\section*{Conversion along a gallium boat with a GaAs crust}

\textbf{Student:} HCl in hydrogen flows over liquid gallium in a source boat, and a GaAs crust covers part of the metal. I want the fraction $x$ of the entering HCl that leaves as GaCl.

\textbf{Lecturer:} Then we first fix the model. The reaction is
\begin{equation}
\mathrm{Ga(l)} + \mathrm{HCl} \rightleftharpoons \mathrm{GaCl} + \tfrac12\,\mathrm{H_2}.
\label{eq:reaction}
\end{equation}
GaCl is the one gallium species in the gas, and the feed contains none of it. Temperature, hydrogen pressure and volume flow $Q$ are constant along the boat, with $Q$ taken at boat temperature. The gas moves as a plug: it is mixed across the stream and does not mix along it. If $c_0$ is the HCl concentration at the inlet, the local concentrations are $c_0(1-x)$ for HCl and $c_0x$ for GaCl.

\textbf{Student:} And the crust?

\textbf{Lecturer:} In the model it exchanges nothing with the gas, and its extent is fixed. The boat has surface area $A_b$, of which the crust covers a fraction $\theta$. The open metal area is
\begin{equation}
A=(1-\theta)A_b .
\label{eq:open}
\end{equation}
Each unit of open metal consumes HCl at the forward rate $k$ times the local HCl concentration. So $k$ is a velocity, and it belongs to the forward direction alone. The equilibrium conversion is $x_e$, with $0<x_e<1$.

\textbf{Student:} My boat has $A_b=40$ cm$^2$ and $\theta=0.6$, and the flow is $Q=10$ cm$^3$\,s$^{-1}$.

\textbf{Lecturer:} For the kinetics we use assumed parameters, $k=0.5$ cm\,s$^{-1}$ and $x_e=0.8$. The conversions we compute are therefore those of the model. The open area is 16 cm$^2$, and the dimensionless group
\begin{equation}
N=\frac{kA}{Q}
\label{eq:N}
\end{equation}
has the value 0.800.

\subsection*{A wrong attempt}

\textbf{Lecturer:} The attempt you brought reaches a wrong answer. Take us through it with that label on it, and we will look for the line that fails.

\textbf{Student:} I let $a$ be the open metal area the gas has already passed, so $a$ runs from 0 to $A$. The metal consumes HCl, and I wrote the balance
\begin{equation}
Q c_0\,\frac{dx}{da}=k c_0(1-x)
\qquad\text{(wrong for a reversible reaction)}.
\label{eq:forward}
\end{equation}
With $x=0$ at the inlet this integrates to
\begin{equation}
x_{\mathrm{irr}}=1-e^{-kA/Q}.
\label{eq:irr}
\end{equation}
A long boat would then convert everything, whereas equilibrium stops at $x_e$. So I multiplied by $x_e$:
\begin{equation}
x_w=x_e\left[1-e^{-kA/Q}\right]
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
For my boat this gives $x_w=0.441$.

\textbf{Lecturer:} What did you check?

\textbf{Student:} Three limits. Without open metal the conversion is zero. With unlimited metal it is $x_e$. And for $x_e\to1$ the formula returns the irreversible result (\ref{eq:irr}). What more can you ask of it?

\textbf{Lecturer:} Those three limits are met, but they do not fix the exponent for $x_e<1$. The first two hold for any positive coefficient of $A$ in the exponent. The third holds for any coefficient that becomes $k/Q$ at $x_e=1$. A factor $1/x_e$ in the exponent would pass all three.

\subsection*{The symptom}

\textbf{Lecturer:} Look at the first strip of open metal. How much GaCl is in the gas there?

\textbf{Student:} None. The feed is free of it.

\textbf{Lecturer:} So how fast does the reverse reaction run?

\textbf{Student:} It has nothing to consume, so its rate is zero.

\textbf{Lecturer:} Then the forward reaction acts alone at the inlet, and the balance on the strip gives
\begin{equation}
\left.\frac{dx}{da}\right|_{a=0}=\frac{k}{Q}.
\label{eq:slope}
\end{equation}
The equilibrium conversion does not appear. Now differentiate your formula (\ref{eq:wrong}) with respect to the area.
\begin{equation}
\left.\frac{dx_w}{da}\right|_{a=0}=x_e\,\frac{k}{Q}.
\label{eq:wrongslope}
\end{equation}

\textbf{Student:} So my slope is too small by the factor $x_e$. With our parameters, 20 per cent of the initial rate is missing.

\textbf{Lecturer:} Yes, and it is missing at a place where no reverse reaction can account for it.

\textbf{Student:} I object to the direction, though. I left out the reverse reaction, which destroys product. Leaving it out should make my conversion too high. Why is my slope too low?

\textbf{Lecturer:} Because you made two moves. Dropping the reverse reaction raises the conversion to $x_{\mathrm{irr}}$. Multiplying by $x_e$ then lowers the slope at every area, including the inlet, where there was nothing to correct. The second move outweighs the first, as we can show once we have the right curve.

\subsection*{The faulty line}

\textbf{Student:} Which line do I strike out?

\textbf{Lecturer:} Equation (\ref{eq:forward}). It is the balance of an irreversible reaction. The factor $x_e$ in (\ref{eq:wrong}) repairs the end value and leaves the exponent of the irreversible problem in place.

\textbf{Student:} Perhaps the scaled formula still solves some sensible reversible balance.

\textbf{Lecturer:} Let us find the balance it solves. Differentiating (\ref{eq:wrong}) at a general area $a$ and eliminating the exponential gives
\begin{equation}
Q\,\frac{dx_w}{da}=k(x_e-x_w)=k(1-x_w)-k(1-x_e).
\label{eq:implied}
\end{equation}
The first term on the right is the forward reaction. What is the second?

\textbf{Student:} A return of HCl to the gas at the constant rate $k(1-x_e)$, in units of $c_0$.

\textbf{Lecturer:} Does it depend on the amount of GaCl?

\textbf{Student:} No. It runs at full strength at the inlet, where there is no GaCl. That contradicts a return rate proportional to the GaCl concentration.

\textbf{Lecturer:} That is the fault in the form of a rate law. Your formula assigns to the whole boat the return rate that belongs to equilibrium.

\subsection*{The mended derivation}

\textbf{Lecturer:} Write the reverse reaction as first order in GaCl, with velocity $k'$. The constant hydrogen pressure is absorbed in $k'$. The balance becomes
\begin{equation}
Q\,\frac{dx}{da}=k(1-x)-k'x .
\label{eq:balance}
\end{equation}
At equilibrium the right side vanishes, so
\begin{equation}
k(1-x_e)=k'x_e,
\qquad
k'=k\,\frac{1-x_e}{x_e},
\qquad
k+k'=\frac{k}{x_e}.
\label{eq:kprime}
\end{equation}

\textbf{Student:} Then I can eliminate $k'$. The right side of (\ref{eq:balance}) is $k-(k+k')x$, which gives
\begin{equation}
\frac{dx}{da}=\frac{k}{Q}\left(1-\frac{x}{x_e}\right).
\label{eq:ode}
\end{equation}

\textbf{Lecturer:} Separate the variables and integrate from the inlet, where $x=0$, to the end of the open metal.
\begin{equation}
\int_0^{x}\frac{du}{1-u/x_e}
=-x_e\ln\left(1-\frac{x}{x_e}\right)
=\frac{kA}{Q}.
\label{eq:integral}
\end{equation}
Solving for $x$ yields
\begin{equation}
x=x_e\left[1-\exp\left(-\frac{kA}{Q\,x_e}\right)\right].
\label{eq:right}
\end{equation}

\textbf{Student:} Its slope at $A=0$ is $x_e\cdot k/(Qx_e)=k/Q$, as (\ref{eq:slope}) demands. The factor $x_e$ in front cancels the one in the exponent. But now the reverse reaction makes the exponent larger. Are you telling me that a reaction which undoes the conversion speeds it up?

\textbf{Lecturer:} Two quantities are mixed in that question. The distance from equilibrium, $x_e-x$, decays along the metal with the coefficient $(k+k')/Q$, because the right side of (\ref{eq:balance}) equals $(k+k')(x_e-x)$: as $x$ rises, the forward term falls in proportion to $k$ and the reverse term grows in proportion to $k'$. The conversion itself is lower than without the reverse reaction. To see this, use $N$ from (\ref{eq:N}) as the variable:
\begin{equation}
\frac{d}{dN}\left(x_{\mathrm{irr}}-x\right)=e^{-N}-e^{-N/x_e}>0
\qquad (N>0).
\label{eq:order1}
\end{equation}
The difference starts at zero and grows, so $x<x_{\mathrm{irr}}$.

\textbf{Student:} And my wrong formula?

\textbf{Lecturer:} Subtract it from the right one:
\begin{equation}
x-x_w=x_e\left(e^{-N}-e^{-N/x_e}\right)>0 .
\label{eq:gap}
\end{equation}
Hence $x_w<x<x_{\mathrm{irr}}$ for every nonzero open area. This settles your earlier objection: the scaling by $x_e$ takes away more than the reverse reaction does.

The plot below shows the three conversions against $N$, with $x_e$ held at 0.8. The right curve leaves the origin with the slope of the irreversible one and then bends towards $x_e$. Your wrong curve reaches the same plateau, but it starts with too small a slope and stays below the right one on the way.

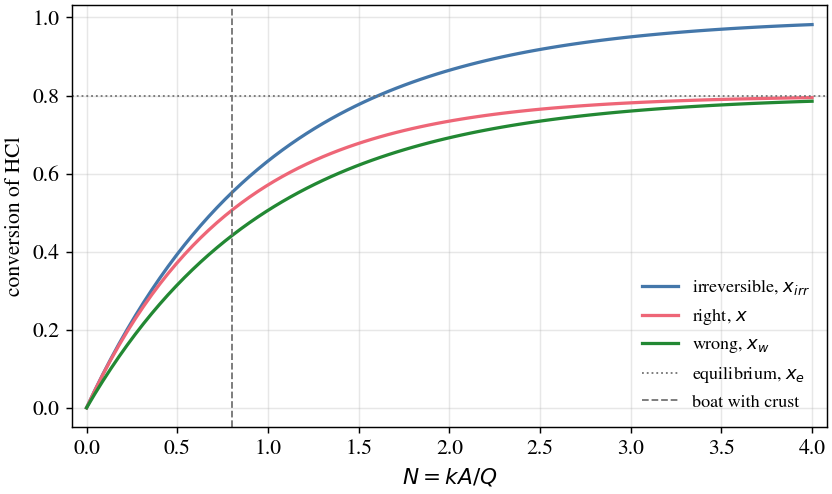

\textbf{Student:} Let me defend myself once more. Suppose my $k$ was obtained from the way the conversion settles towards its plateau. Would my formula not be right?

\textbf{Lecturer:} With that definition it would. Call the settling velocity $k_r=k+k'=k/x_e$. Then
\begin{equation}
x=x_e\left[1-e^{-k_rA/Q}\right],
\label{eq:relax}
\end{equation}
which is (\ref{eq:right}) in another notation. In our model $k'=0.125$ cm\,s$^{-1}$ and $k_r=0.625$ cm\,s$^{-1}$. But you put $k$ in front of the HCl concentration in (\ref{eq:forward}). That makes it the forward velocity, and the forward velocity requires $x_e$ in the exponent.

\subsection*{Does the position of the crust matter?}

\textbf{Student:} We have used the total open area and nothing else about the crust. If it sits at the inlet, it hides the metal from the freshest HCl. Should that not cost more than a crust at the outlet?

\textbf{Lecturer:} Follow the gas over one open patch of area $a_1$, which it enters with conversion $x_1$. Equation (\ref{eq:ode}) gives the conversion $x_2$ behind the patch:
\begin{equation}
x_e-x_2=(x_e-x_1)\exp\left(-\frac{k a_1}{Q x_e}\right).
\label{eq:patch}
\end{equation}
What happens over a piece of crust?

\textbf{Student:} In the model nothing is exchanged there, so $x$ stays as it is. The gas that reaches the next metal is as fresh as it was before the crust.

\textbf{Lecturer:} So each open patch multiplies $x_e-x$ by its own exponential. The product contains the sum of the open areas, and the order of the factors is irrelevant. Under the premises of plug flow, equal $k$ on all open metal and an inert crust, the outlet conversion depends on $\theta$ and not on where the crust lies.

\subsection*{The size of the error}

\textbf{Student:} Then how wrong was my number?

\textbf{Lecturer:} Evaluate (\ref{eq:right}) and (\ref{eq:wrong}) for your boat and for the same boat without crust.

\begin{center}
\begin{tabular}{lcccc}
\hline
Boat & $N$ & right $x$ & wrong $x_w$ & shortfall $(x-x_w)/x$ \\
\hline
with crust & 0.800 & 0.506 & 0.441 & 12.9 \% \\
without crust & 2 & 0.734 & 0.692 & 5.80 \% \\
\hline
\end{tabular}
\end{center}

\textbf{Student:} The crust makes my relative error larger.

\textbf{Lecturer:} It moves the boat towards small $N$, where the initial slope governs the result. The ratio of the two formulas has the limits
\begin{equation}
\frac{x_w}{x}=\frac{1-e^{-N}}{1-e^{-N/x_e}}
\;\longrightarrow\;
\begin{cases}
x_e, & N\to0,\\
1, & N\to\infty .
\end{cases}
\label{eq:ratio}
\end{equation}
In the first limit the shortfall is $1-x_e$, the deficit you found in the slope.

\textbf{Student:} And the absolute error? It vanishes for a boat without open metal and for an unlimited one, so there must be a worst case in between.

\textbf{Lecturer:} Differentiate (\ref{eq:gap}) with respect to $N$. The derivative is $e^{-N/x_e}-x_ee^{-N}$. It is positive below and negative above
\begin{equation}
N^{*}=\frac{x_e}{1-x_e}\,\ln\frac{1}{x_e},
\qquad
(x-x_w)_{\max}=(1-x_e)\,x_e^{1/(1-x_e)} .
\label{eq:worst}
\end{equation}
For the assumed $x_e$ this gives $N^{*}=0.893$ and a largest error of 0.0655 in the conversion. Your boat reaches $N^{*}$ at a crust coverage of 0.554. At your actual coverage of 0.6 the error is 0.0652.

\textbf{Student:} In practice I would run the calculation backwards. I know $k$, $x_e$ and $Q$, I read the conversion at the outlet, and I want to know how much of the metal is covered.

\textbf{Lecturer:} Then the slip takes a simple form. The right formula gives the open area from (\ref{eq:integral}), and inverting the wrong one gives $A_w$:
\begin{equation}
A=-\frac{Qx_e}{k}\ln\left(1-\frac{x}{x_e}\right),
\qquad
A_w=-\frac{Q}{k}\ln\left(1-\frac{x}{x_e}\right)=\frac{A}{x_e}.
\label{eq:inverse}
\end{equation}
The open area is overestimated by the factor $1/x_e$ at every conversion between zero and $x_e$. The inferred coverage is
\begin{equation}
\theta_w=1-\frac{1-\theta}{x_e}.
\label{eq:theta}
\end{equation}

\textbf{Student:} So a model boat with a true coverage of 0.6 would be reported as covered to 0.50. And if there is no crust at all?

\textbf{Lecturer:} Put $\theta=0$ in (\ref{eq:theta}). The inferred open fraction is $1/x_e$, here 1.25.

\textbf{Student:} More open metal than the boat has surface. I cannot argue with that one.

\textbf{Lecturer:} With $x_e$ restored in the exponent, the same reading returns an open fraction of 1 for the clean boat and 0.40 for yours.